# Gas-supply limit for the hydrogen reduction of an oxide

## Premises and notation

The reaction is written for one oxygen atom,

$$\mathrm{M}_\nu\mathrm{O(s)}+\mathrm{H_2(g)}=\nu\,\mathrm{M(s)}+\mathrm{H_2O(g)},\tag{1}$$

with $\nu=1$ for an oxide MO and $\nu=2$ for Cu₂O. Its standard Gibbs energy is $\Delta G^\circ$, and $R$ is the gas constant. All problems use the following premises.

1. The temperature $T$ and the total pressure are uniform, and the gas is ideal.
2. Oxide and metal are pure, separate, involatile phases of unit activity. They take up no hydrogen, and no reaction other than (1) occurs.
3. The feed carries H₂ and H₂O at a combined molar flow $F$, of which the fraction $y$ is water. An inert carrier may be present; it is not counted in $F$. Gas enters through one inlet and leaves through one outlet.
4. No plasma, light or electric current drives the reaction. By the second law, reaction (1) then cannot run forward where its Gibbs energy $\Delta_rG$ is positive, nor backward where it is negative. Its net rate is taken to vanish where $\Delta_rG=0$.
5. The gas is in a steady state, so its balances contain no storage term.

The local water fraction of the reactive gas is

$$x=\frac{p_{\mathrm{H_2O}}}{P},\qquad P=p_{\mathrm{H_2}}+p_{\mathrm{H_2O}}.$$

The rate $r$ is the amount of oxygen atoms removed from the whole solid per unit time. It is positive for reduction.

## Problem 1. The equilibrium water fraction

Express $\Delta_rG$ through $x$. Find the value $x_e$ at which oxide and metal coexist, and give the direction of reaction on either side of it.

**Solution.** Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. The solids contribute their standard potentials. One gas molecule is consumed and one is formed, so $p^\circ$ cancels:

$$\Delta_rG=\Delta G^\circ+RT\ln\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=RT\ln\frac{x}{K(1-x)},\qquad K=e^{-\Delta G^\circ/RT}.\tag{2}$$

Thus $K$ is the equilibrium value of $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. Setting $\Delta_rG=0$ gives $x=K(1-x)$, or

$$x_e=\frac{K}{1+K}.\tag{3}$$

Neither the total pressure nor the amount of carrier appears in (3). The ratio $x/(1-x)$ increases with $x$, so $\Delta_rG$ is negative for $x<x_e$ and positive for $x>x_e$. By premise 4, the local rate of oxygen removal is non-negative below $x_e$, zero at $x_e$ and non-positive above it.

Multiplying reaction (1) by a number $b$ turns its equilibrium constant into $K^b$ and leaves the equilibrium pressure ratio unchanged. The constant in (3) must therefore be the one per oxygen atom.

## Problem 2. The balance of the stream

Relate $r$ to the outlet water fraction $x_{\rm out}$. What ceiling on $r$ follows from conservation of atoms alone?

**Solution.** Every oxygen atom removed converts one H₂ molecule into one H₂O molecule. The outlet flows are therefore $F(1-y)-r$ for hydrogen and $Fy+r$ for water. Their sum is still $F$, so $x_{\rm out}=y+r/F$ and

$$r=F\,(x_{\rm out}-y).\tag{4}$$

The outlet flow of hydrogen cannot be negative. This gives the stoichiometric ceiling

$$r\le r_{\rm H}=F\,(1-y),\tag{5}$$

which contains no thermodynamic quantity.

## Problem 3. The gas-supply limit

The gas passes along a channel $0\le z\le L$, and its composition is uniform over each cross-section. The solid releases water at the rate $w(z)$ per unit length. The distribution of the surface and the rate law are arbitrary, subject to premise 4. Mixing along the channel exchanges H₂ and H₂O in equal amounts, so that the molar flow of water is

$$J=Fx-B\,\frac{dx}{dz},$$

with a constant mixing coefficient $B\ge0$. The boundary conditions are $J(0)=Fy$ at the inlet and $B\,dx/dz=0$ at the outlet.

(a) Show that $x\le x_e$ throughout the channel if $y\le x_e$.

(b) Deduce the largest possible rate of reduction.

(c) Treat the cases $y>x_e$ and $y=x_e$.

**Solution.** (a) The steady water balance is $dJ/dz=w$. Suppose that $x$ has its maximum at $z_m$ and that $x(z_m)>x_e$.

If $z_m$ lies inside the channel or at the outlet, the mixing term vanishes there. If it lies at the inlet, $dx/dz\le0$ and the mixing term adds a non-negative amount to $J$. In each case

$$J(z_m)\ge Fx(z_m)>Fx_e.$$

Now go upstream from $z_m$ to the first point $z_1$ at which $x=x_e$, or to the inlet if there is no such point. In the first case $dx/dz\ge0$ at $z_1$, so $J(z_1)\le Fx_e$. In the second case $J(z_1)=Fy\le Fx_e$.

Between $z_1$ and $z_m$ the water fraction exceeds $x_e$, so $w\le0$ by Problem 1 and $J$ cannot increase. Hence $J(z_m)\le J(z_1)\le Fx_e$. This contradicts the preceding inequality, and therefore $x\le x_e$ everywhere.

(b) With $x\le x_e$ everywhere, $w\ge0$ and $r=\int_0^Lw\,dz\ge0$. Inserting $x_{\rm out}\le x_e$ into (4) gives

$$\boxed{\,0\le r\le r_{\max}=F\left[\frac{K}{1+K}-y\right]\quad\text{for } y\le\frac{K}{1+K}.\,}\tag{6}$$

The proof used neither the surface area nor a rate constant. The upper limit is reached when the gas leaves in equilibrium with the two solids.

(c) For $y\ge x_e$, the argument of (a) applied to the minimum of $x$, with all inequalities reversed, shows that $x\ge x_e$ everywhere. Then $w\le0$ and

$$-F\,(y-x_e)\le r\le0.\tag{7}$$

Such a feed reduces no oxide. It can oxidise metal that is present, at a rate of at most $F(y-x_e)$.

For $y=x_e$, both (6) and (7) hold, and they force $r=0$. **Reduction stops at $y=K/(1+K)$, whatever the surface area.**

## Problem 4. Hydrogen utilisation and wet feeds

(a) Find the largest fraction $u_{\max}$ of the supplied hydrogen that can be converted to water.

(b) Write $r_{\max}$ in terms of the separate feed flows $F_{\rm H}=F(1-y)$ and $F_{\rm W}=Fy$. What is the effect of adding water at a fixed hydrogen flow?

(c) A model oxide has an assumed $\Delta G^\circ$ of 15 kJ/mol at 500 K. Evaluate the limit for a dry feed and for $y$ = 0.01, 0.02 and 0.03.

**Solution.** (a) Divide (6) by the hydrogen feed and use $1-x_e=1/(1+K)$:

$$u_{\max}=\frac{r_{\max}}{r_{\rm H}}=\frac{x_e-y}{1-y}=1-\frac{1}{(1+K)(1-y)}.\tag{8}$$

For a dry feed this equals $K/(1+K)$. It tends to $K$ for small $K$ and to 1 for large $K$.

(b) Substituting $F=F_{\rm H}+F_{\rm W}$ into (6) gives

$$r_{\max}=\frac{KF_{\rm H}-F_{\rm W}}{1+K}.\tag{9}$$

Each mole of water added to the feed lowers the removable oxygen by $1/(1+K)$ mole, until the limit vanishes at $F_{\rm W}=KF_{\rm H}$. Adding carrier at fixed $F_{\rm H}$ and $F_{\rm W}$ leaves the limit unchanged.

(c) Equations (2) and (3) give $K$ = 0.0271 and $x_e$ = 0.0264 for the model oxide.

| Feed water fraction $y$ | $r_{\max}/F$ | $u_{\max}$ |
|---|---|---|
| 0 | 0.0264 | 0.0264 |
| 0.01 | 0.0164 | 0.0166 |
| 0.02 | 0.00639 | 0.00652 |

Even a dry feed must supply at least 37.9 hydrogen molecules for each oxygen atom removed. The feed with $y$ = 0.03 lies above $x_e$, so (7) applies: it reduces none of this oxide, although its reactive gas is mostly hydrogen.

## Problem 5. How a finite surface approaches the limit

Assume that an oxide surface of area $A$ loses oxygen with the flux

$$j=k\left(p_{\mathrm{H_2}}-\frac{p_{\mathrm{H_2O}}}{K}\right),$$

where $k$ is a positive constant, and that $P$ is uniform. For $y<x_e$, find $r$

(a) in a stirred chamber, whose gas has the outlet composition everywhere;

(b) in plug flow, which is the channel of Problem 3 with $B=0$.

(c) Examine small and large areas. How large must the area be for $r$ to reach the fraction 0.99 of $r_{\max}$?

**Solution.** Insert $p_{\mathrm{H_2}}=P(1-x)$ and $p_{\mathrm{H_2O}}=Px$, and use $1+1/K=1/x_e$:

$$j=kP\left(1-\frac{x}{x_e}\right)=\kappa\,(x_e-x),\qquad\kappa=\frac{kP}{x_e}.\tag{10}$$

This flux has the sign that premise 4 requires. Define the driving difference $\delta$ and the Damköhler number $\mathrm{Da}$ by

$$\delta=x_e-y,\qquad\mathrm{Da}=\frac{\kappa A}{F},$$

so that $r_{\max}=F\delta$.

(a) The surface delivers $r=\kappa A(x_e-x_{\rm out})$. By (4), $x_e-x_{\rm out}=\delta-r/F$. Hence $r=\mathrm{Da}\,(F\delta-r)$, and

$$r_{\rm stirred}=r_{\max}\,\frac{\mathrm{Da}}{1+\mathrm{Da}}.\tag{11}$$

(b) Let $S$ be the oxide area that the gas has passed, with $0\le S\le A$. The water balance is $F\,dx/dS=\kappa(x_e-x)$, with $x=y$ at $S=0$. Its solution is

$$x_e-x=\delta\,e^{-\kappa S/F}.\tag{12}$$

Evaluating this at $S=A$ and using (4) gives

$$r_{\rm plug}=r_{\max}\left(1-e^{-\mathrm{Da}}\right).\tag{13}$$

(c) To first order in $\mathrm{Da}$, both rates equal $r_{\max}\mathrm{Da}=\kappa A\delta$. This is proportional to the area and independent of the flow. As $\mathrm{Da}\to\infty$, both rates tend from below to $r_{\max}$, which is proportional to the flow and independent of the area. Both contain the factor $\delta$, so both vanish as $y\to x_e$ for every $A$.

To reach the fraction $\eta$ of the limit, (11) requires $\mathrm{Da}=\eta/(1-\eta)$ and (13) requires $\mathrm{Da}=-\ln(1-\eta)$. For $\eta$ = 0.99, the area must be 99 times $F/\kappa$ in the stirred chamber and 4.61 times $F/\kappa$ in plug flow.

Plug flow removes oxygen faster than a stirred chamber of the same area, as the plot of (13) and (11) against $\mathrm{Da}$ shows; at fixed $F$, $\kappa$ and $y$, the horizontal axis measures the area. The two rates agree for small areas and level off at the same limit $r_{\max}$ for large ones. The vertical lines mark where each reaches the fraction $\eta$ = 0.99 of that limit, which takes 21.5 times as much area in the stirred chamber.

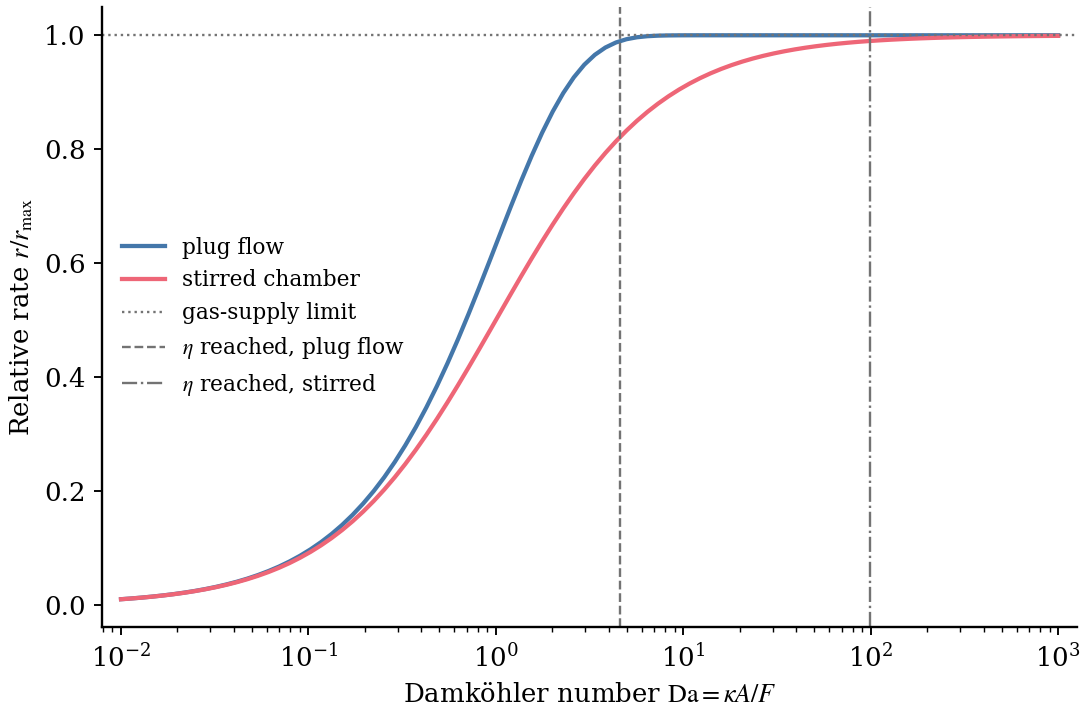

## Problem 6. The time needed to clear a film

A uniform film of area $A$ initially holds the amount $\sigma_0$ of oxygen per unit area, or $N=\sigma_0A$ in all. The feed is constant, with $y<x_e$. Assume that the steady gas balances hold at each instant.

(a) Give a lower bound on the clearing time that holds for any rate law, and compare it with the bound from (5).

(b) Assume that (10) holds wherever oxide remains, with a constant $k$, and that $j=0$ on cleared metal. Find the clearing time in the stirred chamber.

(c) Do the same for plug flow.

**Solution.** (a) The clearing time $t_c$ satisfies $N=\int_0^{t_c}r\,dt\le r_{\max}t_c$. Therefore

$$t_c\ge t_{\min}=\frac{N}{F\,(x_e-y)}>t_{\rm H}=\frac{N}{F\,(1-y)}.\tag{14}$$

Since $t_{\min}/t_{\rm H}=1/u_{\max}$, equation (8) gives the relative gap between the two bounds:

$$\frac{t_{\min}}{t_{\rm H}}-1=\frac{1}{(1+K)(1-y)-1}.\tag{15}$$

The gap decreases monotonically as $K$ increases.

(b) The film thins uniformly, so the rate (11) holds until all the oxide is gone. Dividing $N$ by that rate gives

$$t_c=t_{\min}\left(1+\frac1{\mathrm{Da}}\right)=\frac{N}{F\delta}+\frac{\sigma_0}{\kappa\delta}.\tag{16}$$

The first term is the supply time. The second, $t_0=\sigma_0/(\kappa\delta)$, is the time in which a surface exposed to fresh feed would clear.

(c) While oxide covers the whole area, (10) and (12) give $j=\kappa\delta\,e^{-\kappa S/F}$. The inlet edge clears first, at the time $t_0$. The oxygen then remaining per unit area is

$$\sigma(S,t_0)=\sigma_0\left(1-e^{-\kappa S/F}\right).$$

From then on, the gas passes unchanged over bare metal up to a front at $S=S_f(t)$. Beyond the front the flux is $j=\kappa\delta\,e^{-\kappa(S-S_f)/F}$. Try a profile that moves with the front,

$$\sigma(S,t)=\sigma_0\left[1-e^{-\kappa(S-S_f)/F}\right]\quad\text{for }S\ge S_f.$$

It matches the profile at $t_0$ if $S_f(t_0)=0$. Its time derivative is

$$\frac{\partial\sigma}{\partial t}=-\frac{\sigma_0\kappa}{F}\,\frac{dS_f}{dt}\,e^{-\kappa(S-S_f)/F},$$

and this equals $-j$ at every $S$ beyond the front if $dS_f/dt=F\delta/\sigma_0$. The front therefore crosses the area $A$ in the time $\sigma_0A/(F\delta)=t_{\min}$, and $t_c=t_0+t_{\min}$.

Equation (16) thus holds for both flow patterns. Plug flow starts at the higher rate, but its rate falls as the oxide-covered area shrinks.

## Problem 7. A Cu₂O film in hydrogen at 500 K

A dense, stoichiometric Cu₂O film covers one face of an inert wafer. At room temperature the film is 100 nm thick and the wafer is 300 mm in diameter. The film has the cuprite structure, with two Cu₂O units per cubic cell. The compiled room-temperature lattice constant is $a$ = 4.27014 Å (Rimmer 2014).

The film is reduced at 500 K and a total pressure of 100 kPa according to

$$\mathrm{Cu_2O+H_2=2\,Cu+H_2O}.$$

The total feed is 10⁻⁴ mol/s. Hydrogen and water together make up the fraction 0.04 of it, and the rest is argon. The water fraction of the reactive gas is $y$ = 0.01.

(a) Find the oxygen inventory and the bound $t_{\rm H}$.

(b) Model the reaction with an assumed $\Delta G^\circ$ of −90 kJ per mole of oxygen atoms. Find the gas-supply limit, the minimum time and the feed composition at which reduction stops. How much does the minimum time depend on this assumption?

(c) With an assumed rate constant $k$ = 5 × 10⁻⁸ mol m⁻² s⁻¹ Pa⁻¹, find the clearing time. Compare a tenfold increase of $k$ with a tenfold increase of the flow at fixed composition and pressure.

(d) By what factor does the rate in a stirred chamber rise if 25 such wafers share the original feed?

**Solution.** (a) Each cell contains two oxygen atoms, so their number density is $2/a^3$ = 2.57 × 10²² cm⁻³. Heating does not change the number of atoms in the film, so the room-temperature dimensions fix the inventory. With the thickness $d$ and the Avogadro constant $N_A$,

$$\sigma_0=\frac{2d}{N_Aa^3}.$$

This gives $\sigma_0$ = 0.00427 mol/m². The area is $A$ = 707 cm², so $N$ = 3.01 × 10⁻⁴ mol.

The reactive flow is $F$ = 4.00 × 10⁻⁶ mol/s. The stoichiometric ceiling (5) is $r_{\rm H}$ = 3.96 × 10⁻⁶ mol/s, and (14) gives $t_{\rm H}$ = 76.1 s. This bound rests on the inventory and the feed, and it needs neither of the assumed parameters.

(b) Equation (2) gives $K$ = 2.52 × 10⁹ for the model, so $1-x_e=1/(1+K)$ = 3.96 × 10⁻¹⁰. Equations (6) and (14) then yield $r_{\max}$ = 3.96 × 10⁻⁶ mol/s and $t_{\min}$ = 76.1 s.

By (15), $t_{\min}$ exceeds $t_{\rm H}$ by the relative amount 4.00 × 10⁻¹⁰. In this model the limit is therefore set by the amount of hydrogen delivered. Reduction stops when the hydrogen share $1-y$ of the reactive feed has fallen to 3.96 × 10⁻¹⁰.

That stopping composition varies as $1/(1+K)$ and so depends directly on the assumed Gibbs energy. The minimum time is much less sensitive. For any $K$ above 1000, that is, for any $\Delta G^\circ$ below −28.7 kJ/mol, (15) places $t_{\min}$ within 0.10 % of $t_{\rm H}$.

(c) The reactive gas has the pressure $P$ = 4 kPa. Equation (10) gives $\kappa$ = 2.00 × 10⁻⁴ mol m⁻² s⁻¹, so $\mathrm{Da}$ = 3.53. The initial rate is the fraction 0.779 of $r_{\max}$ in the stirred chamber and 0.971 of it in plug flow. For either flow pattern, (16) gives the following model times.

| Case | Supply time $t_{\min}$ (s) | Surface time $t_0$ (s) | Clearing time $t_c$ (s) |
|---|---|---|---|
| As stated | 76.1 | 21.5 | 97.7 |
| Tenfold $k$ | 76.1 | 2.15 | 78.3 |
| Tenfold flow | 7.61 | 21.5 | 29.2 |

Because $\mathrm{Da}>1$, the supply time is the larger term, and raising the flow saves more time than raising $k$ by the same factor. At the original flow, no increase of $k$ brings the clearing time below $t_{\min}$.

(d) The area and the Damköhler number both grow by the factor 25, which gives $\mathrm{Da}$ = 88.4. By (11), the rate rises from the fraction 0.779 of $r_{\max}$ to the fraction 0.989, a factor of 1.27. The inventory grows in proportion to the area, so the model's clearing time becomes 1920 s. However many wafers share this feed, their Cu₂O films together lose oxygen no faster than $F[K/(1+K)-y]$ = 3.96 × 10⁻⁶ mol/s.